Canted ground state of a Co/Ru/Co trilayer with biquadratic coupling

Two cobalt layers coupled through a rough ruthenium spacer are described here by a bilinear and a biquadratic coupling energy. The competition between the two terms decides whether the zero-field magnetisations are collinear or canted. The derivation finds the lowest-energy angle for every ratio of the two coefficients, and then the net moment that this angle leaves in the stack.

1. Premises and conventions

(a) Each cobalt layer is uniformly magnetised in the film plane. The unit vectors m₁ and m₂ give the two directions, and θ is the angle between them, with 0 ≤ θ ≤ π. Parallel alignment is θ = 0 and antiparallel alignment is θ = π.

(b) The applied field is zero, and all energies other than the interlayer coupling are the same for every pair of in-plane directions. In-plane anisotropy and exchange bias are thereby set to zero.

(c) The coupling energy per area is

E(θ) = J₁ cos θ + J₂ cos²θ, with J₂ > 0.

The spacer roughness enters the model through the two laterally averaged coefficients J₁ and J₂.

With this sign convention, J₁ > 0 favours antiparallel alignment, because J₁ cos θ is then lowest at θ = π. A negative J₁ favours parallel alignment. The term J₂ cos²θ is lowest at θ = π/2, so it favours perpendicular magnetisations.

2. From an angle to a quadratic function

Define u = cos θ. As θ runs from 0 to π, u falls steadily from 1 to −1, so each u in the interval −1 ≤ u ≤ 1 belongs to one angle θ. Minimising E over θ is therefore the same task as minimising

E(u) = J₁u + J₂u²

over that interval. Completing the square gives

E(u) = J₂(u − u₀)² − J₁²/(4J₂), with u₀ = −J₁/(2J₂).

Expanding the square confirms this: the cross term is −2J₂u₀u = J₁u, and the constant J₂u₀² = J₁²/(4J₂) cancels the last term.

Since J₂ > 0, the graph of E(u) is a parabola that opens upwards, with its vertex at u₀. What remains is to decide whether the vertex lies inside the allowed interval.

3. Canted case: 2J₂ > |J₁|

Dividing the condition by 2J₂ gives |u₀| < 1. The vertex is then an allowed value of cos θ and lies strictly between the two collinear values. For every allowed u,

E(u) − E(u₀) = J₂(u − u₀)² ≥ 0,

with equality at u = u₀ and nowhere else. The ground-state angle is therefore

cos θ₀ = −J₁/(2J₂), or θ₀ = arccos[−J₁/(2J₂)].

Because |cos θ₀| < 1, the magnetisations are neither parallel nor antiparallel. For J₁ > 0 the angle lies between π/2 and π; for J₁ < 0 it lies between 0 and π/2; for J₁ = 0 it equals π/2.

The energy fixes the angle between the layers but not their common orientation. It also leaves open whether m₂ is reached from m₁ by a clockwise or an anticlockwise rotation through θ₀.

4. Collinear case: 2J₂ ≤ |J₁|

Take J₁ > 0 first. The energy relative to the antiparallel state, u = −1, is

E(u) − E(−1) = J₁(u + 1) + J₂(u² − 1) = (1 + u)[J₁ − J₂(1 − u)].

For u > −1, the factor 1 + u is positive. Also 1 − u < 2, so J₂(1 − u) < 2J₂ ≤ J₁, and the bracket is positive too. Every other state therefore has a higher energy than the antiparallel state, and θ₀ = π.

For J₁ < 0, replace u by −u and J₁ by −J₁. The energy keeps its value under this joint replacement, and the argument above applies with the parallel and antiparallel states exchanged. The ground state is then parallel, θ₀ = 0.

The boundary 2J₂ = |J₁| belongs to the collinear case. There the canted formula gives cos θ₀ = −1 for J₁ > 0 and cos θ₀ = 1 for J₁ < 0, so the two cases join continuously.

5. Stability check in the angle itself

Let θ now be a signed in-plane angle, so that it can pass through 0 and π. Differentiation gives

dE/dθ = −sin θ (J₁ + 2J₂ cos θ),

d²E/dθ² = −J₁ cos θ − 2J₂ cos 2θ.

The first derivative vanishes when sin θ = 0, which gives the collinear states, or when cos θ = −J₁/(2J₂), which gives the canted states if |J₁| ≤ 2J₂. The curvatures are:

• parallel, θ = 0: −J₁ − 2J₂
• antiparallel, θ = π: J₁ − 2J₂
• canted, θ = θ₀: 2J₂ sin²θ₀

The third entry follows by inserting J₁ = −2J₂ cos θ₀ into the second derivative:

2J₂ cos²θ₀ − 2J₂(2cos²θ₀ − 1) = 2J₂(1 − cos²θ₀) = 2J₂ sin²θ₀.

If 2J₂ > |J₁|, both collinear curvatures are negative and the canted curvature is positive. Both collinear states are then local energy maxima, and no barrier holds the stack in either of them.

6. Energy gained by canting

For J₁ > 0 and 2J₂ > J₁, the lower of the two collinear states is the antiparallel one, since E(0) − E(π) = 2J₁ > 0. Its energy above the canted ground state follows from the completed square at u = −1:

ΔE = E(π) − E(θ₀) = J₂(1 + u₀)² = (2J₂ − J₁)²/(4J₂).

This gain vanishes at the threshold 2J₂ = J₁ and is positive above it.

The energy gained by canting is the depth of the minimum below the antiparallel level, shown here by plotting E(θ) − E(π) in units of J₁ for J₁ > 0 and four fixed ratios J₂/J₁. Up to and including the threshold, the minimum stays at θ = π. Above it, the minimum moves towards π/2 and deepens as J₂/J₁ increases.

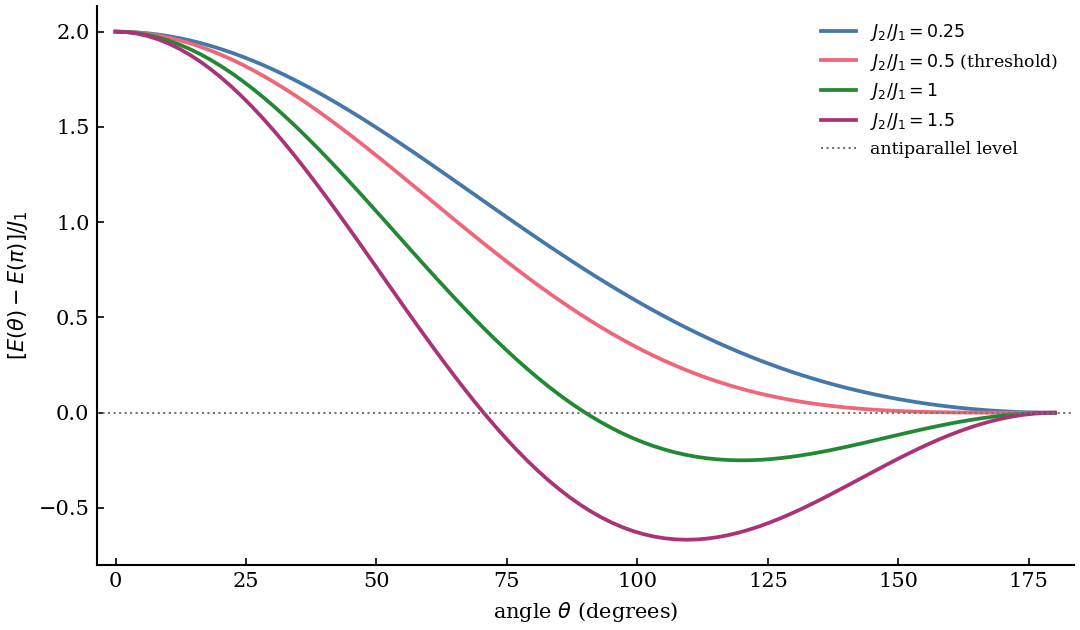

7. Net moment of the trilayer

Now add the premise that both cobalt layers carry the same magnetic moment per area. Let r be the magnitude of the total moment divided by its value for parallel layers, so r = |m₁ + m₂|/2. Since m₁ and m₂ are unit vectors,

|m₁ + m₂|² = 1 + 1 + 2 m₁·m₂ = 2 + 2cos θ.

Dividing by 4 and taking the positive root gives r = √[(1 + cos θ)/2]. In the canted ground state this becomes

r = √{[1 − J₁/(2J₂)]/2}.

For a reference layer built from two equal cobalt layers, full compensation means r = 0. Within the model this requires J₁ ≥ 2J₂: a positive J₁ alone does not suffice.

The dependence on J₂ near the threshold follows by differentiating r² = 1/2 − J₁/(4J₂) at fixed J₁:

2r dr/dJ₂ = J₁/(4J₂²), hence dr/dJ₂ = J₁/(8rJ₂²).

For J₁ > 0, r tends to zero as J₂ approaches J₁/2 from above, so this slope grows without bound. Just above the threshold, a small increase in J₂ therefore produces a disproportionately large increase in the net moment.

8. Numerical illustration: a model Co/Ru/Co stack

Take two equal cobalt layers separated by a rough ruthenium spacer, with assumed coefficients J₁ = 3 × 10⁻⁴ J/m² and J₂ = 2.5 × 10⁻⁴ J/m². The results below belong to this model stack.

Threshold: canting requires J₂ > J₁/2 = 1.50 × 10⁻⁴ J/m². The assumed J₂ exceeds this value, so the ground state is canted.

Angle: cos θ₀ = −J₁/(2J₂) = −0.600, which gives θ₀ = 126.9 degrees.

Energies per area:

• parallel: J₁ + J₂ = 5.50 × 10⁻⁴ J/m²
• antiparallel: −J₁ + J₂ = −5.00 × 10⁻⁵ J/m²
• canted: −J₁²/(4J₂) = −9.00 × 10⁻⁵ J/m²

The canted state is the lowest of the three. It lies below the antiparallel state by ΔE = (2J₂ − J₁)²/(4J₂) = 4.00 × 10⁻⁵ J/m².

Net moment: r = √[(1 + cos θ₀)/2] = 0.447. Although J₁ favours antiparallel alignment and the two layers are equal, the model stack retains 44.7 percent of its parallel-state moment at zero field.